\section*{Lowest-index bound in a planar immersion stack: inference from exposure readings}

\subsection*{1. Model and conventions}

Stack, from top to bottom: CaF$_2$ last element ($L$), perfluoropolyether fluid ($F$), resist ($R$). The source is an F$_2$ laser of vacuum wavelength $\lambda$, and $k_0=2\pi/\lambda$.

Premises:
\begin{itemize}
\item All interfaces are flat and parallel. The $z$ axis points down, the $x$ axis lies in the interfaces.
\item Each layer has a real, uniform index: $n_L$, $n_F$, $n_R$. These three numbers are unknown.
\item The light is monochromatic with time factor $e^{-i\omega t}$. In the test exposures the electric field is perpendicular to the plane of incidence (TE).
\item Half-pitch $h$ means half the smallest period of the exposure intensity along $x$, in one exposure.
\end{itemize}

Angles are measured from the $z$ axis. Uncertainties are standard uncertainties, include rounding, and are independent unless a common error is named.

\subsection*{2. Readings and task}

All readings are made for this exercise and rounded as data are. The inferred indices therefore describe the model stack.

\textbf{Run A, pitch.} Two equal beams at angles $\pm\theta_i$ inside the last element print fringes of period $p_i$ in the resist.

\begin{center}
\begin{tabular}{cc}
$\theta_i$ (degrees) & $p_i$ (nm)\\ \hline
35 & 87.9\\
40 & 78.1\\
45 & 71.3\\
50 & 65.5\\
55 & 61.5
\end{tabular}
\end{center}

Each period has uncertainty $\sigma_p=$ 0.2 nm.

\textbf{Run B, depth.} The resist lies on a reflecting substrate. At $\theta_V=$ 45 degrees the intensity also varies with depth, with period $\Lambda=$ 67.5 nm and uncertainty $\sigma_\Lambda=$ 0.5 nm.

\textbf{Run C, cutoff.} The resist lies on a matched underlayer that returns no wave. The fluid gap is $d=$ 0.1 mm. The largest angle at which the fraction of incident flux entering the resist reaches an assumed detection floor $T_0=$ 0.001 is $\theta_c=$ 61.4 degrees, with reading uncertainty $\sigma_c=$ 0.1 degrees.

\textbf{Common data.} $\lambda=$ 157.0 nm with $\sigma_\lambda=$ 0.1 nm. The angle scale has one unknown zero offset $\varepsilon$, shared by all runs: true angle $=$ reading $+\,\varepsilon$. Its mean is zero and its uncertainty is $\sigma_\varepsilon=$ 0.05 degrees.

\textbf{Task.} Infer $n_L$, $n_F$, $n_R$, name the layer that limits the numerical aperture, and find the lower bound on $h$ with its uncertainty.

\subsection*{3. The bound}

Tangential fields match at every $x$ of a flat interface. All layers therefore share one factor $e^{ik_0qx}$, with
\begin{equation}
q=n_L\sin\theta_L=n_F\sin\theta_F=n_R\sin\theta_R .
\end{equation}
In layer $j$ the wave equation gives
\begin{equation}
k_{z,j}=k_0\sqrt{n_j^2-q^2}.
\end{equation}
The order propagates towards the wafer in layer $j$ if and only if $|q|<n_j$. At $|q|=n_j$ it runs parallel to the interfaces; beyond that it is evanescent.

Let NA be the largest $|q|$ among the image orders. If every order propagates in every layer,
\begin{equation}
\mathrm{NA}<n_{\min},\qquad n_{\min}=\min(n_L,n_F,n_R).
\end{equation}

Intensity is quadratic in the field. Two orders $q_a$, $q_b$ produce the spatial frequency $|q_a-q_b|/\lambda\le 2\,\mathrm{NA}/\lambda$. Adding the intensities of mutually incoherent source points creates no new frequency. A non-uniform image of period $p$ contains some frequency $m/p$ with integer $m\ge1$, so
\begin{equation}
\frac1p\le\frac mp\le\frac{2\,\mathrm{NA}}{\lambda}.
\end{equation}
With $h=p/2$,
\begin{equation}
h\ge\frac{\lambda}{4\,\mathrm{NA}}>\frac{\lambda}{4n_{\min}}\equiv h_b .
\end{equation}

Two equal TE beams at $\pm q$ reach the first limit:
\begin{equation}
|e^{ik_0qx}+e^{-ik_0qx}|^2=2+2\cos(2k_0qx),\qquad p=\frac{\lambda}{2q}.
\end{equation}
The second inequality is strict. As $q$ approaches $n_{\min}$ from below, $h$ approaches $h_b$ without reaching it.

\subsection*{4. Run A gives the last-element index}

Insert $q=n_L\sin\theta$ in the two-beam period:
\begin{equation}
p_i=g\,x_i,\qquad g=\frac{\lambda}{2n_L},\qquad x_i=\frac1{\sin\theta_i}.
\end{equation}
The indices of fluid and resist do not enter. The model is linear in $g$. Minimise
\begin{equation}
\chi^2(g)=\sum_i\frac{(p_i-g x_i)^2}{\sigma_p^2}.
\end{equation}
Setting the derivative to zero gives
\begin{equation}
\hat g=\frac{\sum_i p_ix_i}{\sum_i x_i^2},\qquad
\sigma_g=\frac{\sigma_p}{\sqrt{\sum_i x_i^2}} .
\end{equation}
The second formula follows from $\partial\hat g/\partial p_i=x_i/\sum_j x_j^2$ and independent errors.

Numbers: $\hat g=$ 50.32 nm and $\sigma_g=$ 0.06 nm. The minimum is $\chi^2=$ 3.0, below the 4 degrees of freedom (five readings, one parameter). Hence
\begin{equation}
\hat n_L=\frac{\lambda}{2\hat g}=1.5599.
\end{equation}

\subsection*{5. Run B gives the resist index}

The resist carries a downward and an upward wave. With amplitudes $A$, $B$, taken real by choice of phase and of the origin of $z$,
\begin{equation}
|Ae^{ik_zz}+Be^{-ik_zz}|^2=A^2+B^2+2AB\cos(2k_zz).
\end{equation}
The depth period is $\Lambda=\pi/k_z$, so $k_z/k_0=\lambda/(2\Lambda)$. The lateral period at the same setting is $P=\hat g/\sin\theta_V$, so $q=\lambda/(2P)$. Since $n_R^2=q^2+(k_z/k_0)^2$,
\begin{equation}
\hat n_R=\frac{\lambda}{2}\sqrt{\frac1{P^2}+\frac1{\Lambda^2}}=1.603.
\end{equation}
The amplitude of the reflected wave affects the contrast and leaves this period unchanged.

\subsection*{6. Run C gives the fluid index}

The cutoff reading fixes
\begin{equation}
q_c=\hat n_L\sin\theta_c=1.3696.
\end{equation}
It remains to show which layer causes it.

\textbf{Flux through an evanescent gap.} Take $n_F<q<\min(n_L,n_R)$. Write $a=k_{z,L}$, $b=k_{z,R}$ and $\kappa=k_0\sqrt{q^2-n_F^2}$. The TE field is $e^{iaz}+re^{-iaz}$ above the gap, a sum of $e^{\pm\kappa z}$ inside it, and $te^{ib(z-d)}$ below. Continuity of the field and its $z$ derivative at both faces gives
\begin{equation}
t=\frac{2a}{(a+b)\cosh\kappa d+i(\kappa-ab/\kappa)\sinh\kappa d}.
\end{equation}
The transmitted flux fraction is $T=(b/a)|t|^2$:
\begin{equation}
T=\frac{4ab}{(a+b)^2\cosh^2\kappa d+(\kappa-ab/\kappa)^2\sinh^2\kappa d}.
\end{equation}
Drop the second, non-negative term of the denominator and use $4ab\le(a+b)^2$:
\begin{equation}
T\le\frac1{\cosh^2\kappa d}.
\end{equation}
So $T\ge T_0$ requires $\kappa d\le\operatorname{arcosh}(T_0^{-1/2})$. Because $q^2-n_F^2=(\kappa/k_0)^2$ and $q+n_F>2n_F$, the cutoff can exceed $n_F$ by at most
\begin{equation}
q_c-n_F\le\frac1{2n_F}\left[\frac{\lambda\operatorname{arcosh}(T_0^{-1/2})}{2\pi d}\right]^2 .
\end{equation}

\textbf{Flux just below $n_F$.} Here $\kappa=ik_F$ with $k_F=k_0\sqrt{n_F^2-q^2}$, and the hyperbolic functions become circular ones. At $k_Fd=\pi$ the sine vanishes and $T=4ab/(a+b)^2$, which exceeds $T_0$ for the inferred indices. This point lies at $q^2=n_F^2-(\lambda/2d)^2$. For a fluid-limited stack, $q_c$ is therefore enclosed between this value and the upper limit above. The width of the enclosure is less than one hundredth of the uncertainty of $q_c$ found in Section 7.

\textbf{Identification.}
\begin{itemize}
\item $q_c<\hat n_L$, because $\sin\theta_c<1$.
\item $q_c<\hat n_R$. The difference is 27 times the sum of the two uncertainties from Section 7. That sum bounds the uncertainty of a difference for any correlation.
\item Lens and resist thus still carry propagating waves at $q_c$. Were $n_F$ above $q_c$ by more than the enclosure, $k_Fd$ would pass a multiple of $\pi$ at some $q$ between $q_c$ and $n_{\min}$. There $T=4ab/(a+b)^2$, and the flux would exceed the floor beyond the recorded cutoff.
\end{itemize}
The fluid is the limiting layer, and $\hat n_F=\hat n_{\min}=q_c$.

\textbf{Half-pitch bound.} Substitute $\hat n_F=\lambda\sin\theta_c/(2\hat g)$:
\begin{equation}
\hat h_b=\frac{\lambda}{4\hat n_F}=\frac{\hat g}{2\sin\theta_c}=28.66\ \mathrm{nm}.
\end{equation}
The wavelength has cancelled. The printed pitch supplies the length scale, and the cutoff supplies a ratio of sines.

\subsection*{7. How errors carry through}

First-order propagation is used throughout, with angles in radians.

\textbf{Offset in the fit.} Replace $\theta_i$ by $\theta_i+\varepsilon$. Then $dx_i/d\varepsilon=-x_i\cot\theta_i$. Evaluate the derivative of $\ln\hat g$ on the fitted curve $p_i=\hat gx_i$. The numerator of $\hat g$ contributes $-C$ and the denominator $+2C$, with
\begin{equation}
C=\frac{\sum_i x_i^2\cot\theta_i}{\sum_i x_i^2},\qquad
\frac{d\ln\hat g}{d\varepsilon}=C=1.098.
\end{equation}

\textbf{Half-pitch bound.} Let $\delta g$ be the error from the pitch readings and $\delta_c$ the cutoff reading error. From $\ln\hat h_b=\ln\hat g-\ln2-\ln\sin\theta_c$,
\begin{equation}
\frac{\delta h_b}{h_b}=\frac{\delta g}{g}-\cot\theta_c\,\delta_c+(C-\cot\theta_c)\,\varepsilon .
\end{equation}
The offset enters through a difference, since it shifts fit and cutoff together. Independent terms add in quadrature:
\begin{equation}
\left(\frac{\sigma_h}{h_b}\right)^2=\left(\frac{\sigma_g}{g}\right)^2+\cot^2\theta_c\,\sigma_c^2+(C-\cot\theta_c)^2\sigma_\varepsilon^2 .
\end{equation}

\begin{center}
\begin{tabular}{lc}
source & share of $\sigma_h^2$ (\%)\\ \hline
pitch readings & 57\\
cutoff reading & 35\\
common offset & 9
\end{tabular}
\end{center}

\textbf{Fluid index.} Since $n_Fh_b=\lambda/4$,
\begin{equation}
\frac{\delta n_F}{n_F}=\frac{\delta\lambda}{\lambda}-\frac{\delta h_b}{h_b},\qquad
\left(\frac{\sigma_F}{n_F}\right)^2=\left(\frac{\sigma_\lambda}{\lambda}\right)^2+\left(\frac{\sigma_h}{h_b}\right)^2 .
\end{equation}
Computing $h_b$ from $n_F$ and $\lambda$ as if they were independent would count the wavelength error twice. Their correlation removes it.

\textbf{Last-element index.} From $n_L=\lambda/(2g)$,
\begin{equation}
\frac{\delta n_L}{n_L}=\frac{\delta\lambda}{\lambda}-\frac{\delta g}{g}-C\varepsilon .
\end{equation}

\textbf{Resist index.} Define $w=P^{-2}/(P^{-2}+\Lambda^{-2})=q^2/n_R^2$. Differentiating $\ln n_R$ gives
\begin{equation}
\frac{\delta n_R}{n_R}=\frac{\delta\lambda}{\lambda}-w\left[\frac{\delta g}{g}+(C-\cot\theta_V)\varepsilon\right]-(1-w)\frac{\delta\Lambda}{\Lambda}.
\end{equation}
The bracket is $\delta P/P$, because $P=\hat g/\sin\theta_V$.

\textbf{Results.}
\begin{center}
\begin{tabular}{lcc}
quantity & estimate & uncertainty\\ \hline
$n_L$ & 1.5599 & 0.0026\\
$n_F=n_{\min}$ & 1.3696 & 0.0024\\
$n_R$ & 1.603 & 0.006\\
$h_b$ (nm) & 28.66 & 0.05
\end{tabular}
\end{center}

\subsection*{8. Consequences}

\textbf{Changing one layer.} While $n_F$ is the smallest index, $h_b=\lambda/(4n_F)$ is independent of $n_R$ and $n_L$. A resist of higher index leaves the bound where it is. A fluid of higher index lowers it, but $n_{\min}\le n_L$ holds for every fluid. With this last element, any fluid and any resist,
\begin{equation}
h_b\ge\frac{\lambda}{4n_L}=\frac{\hat g}{2}=25.16\ \mathrm{nm}.
\end{equation}
The ratio of this floor to the present bound is $\sin\theta_c=$ 0.878.

The plot below shows $h_b=\lambda/(4n_{\min})$ against the fluid index, with $\lambda=$ 157.0 nm, $n_L=$ 1.5599 and $n_R=$ 1.603 held fixed. The bound falls with rising $n_F$ until the fluid matches the last element at $n_F=n_L$. Beyond that point the last element is the limiting layer, and the bound stays at its floor.

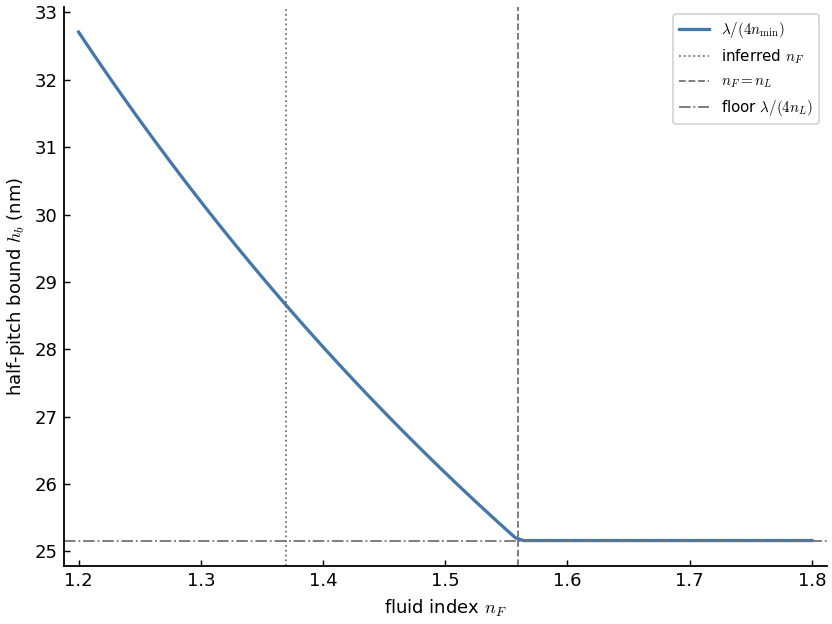

\textbf{Choosing the pitch angle.} Suppose all $N=5$ pitch readings are taken at one angle $\theta$. Then $\sum x_i^2=N/\sin^2\theta$ and $C=\cot\theta$. The part of $(\sigma_h/h_b)^2$ that depends on $\theta$ is
\begin{equation}
v(\theta)=\frac{\sigma_p^2\sin^2\theta}{Ng^2}+\sigma_\varepsilon^2(\cot\theta-\cot\theta_c)^2 .
\end{equation}
A small angle gives a long, relatively precise period. An angle near $\theta_c$ cancels the offset. Setting $v'(\theta)=0$ gives
\begin{equation}
\frac{\sigma_p^2}{Ng^2}\sin^3\theta\cos\theta=\sigma_\varepsilon^2(\cot\theta-\cot\theta_c).
\end{equation}
The right side is larger as $\theta\to0$ and smaller at $\theta_c$, so $v$ first falls, and rises at $\theta_c$. The minimum lies at $\theta=$ 37.7 degrees. The predicted $\sigma_h$ becomes 0.0454 nm, against 0.0464 nm for the five angles of Run A.

\subsection*{9. Check against the generating model}

The readings were made by adding scatter to the model with assumed indices $n_L=$ 1.56, $n_F=$ 1.37 and $n_R=$ 1.60. The generating bound is
\begin{equation}
\frac{\lambda}{4n_F}=28.65\ \mathrm{nm}.
\end{equation}
Each of the three inferred indices, and the inferred bound, lies within one standard uncertainty of its generating value.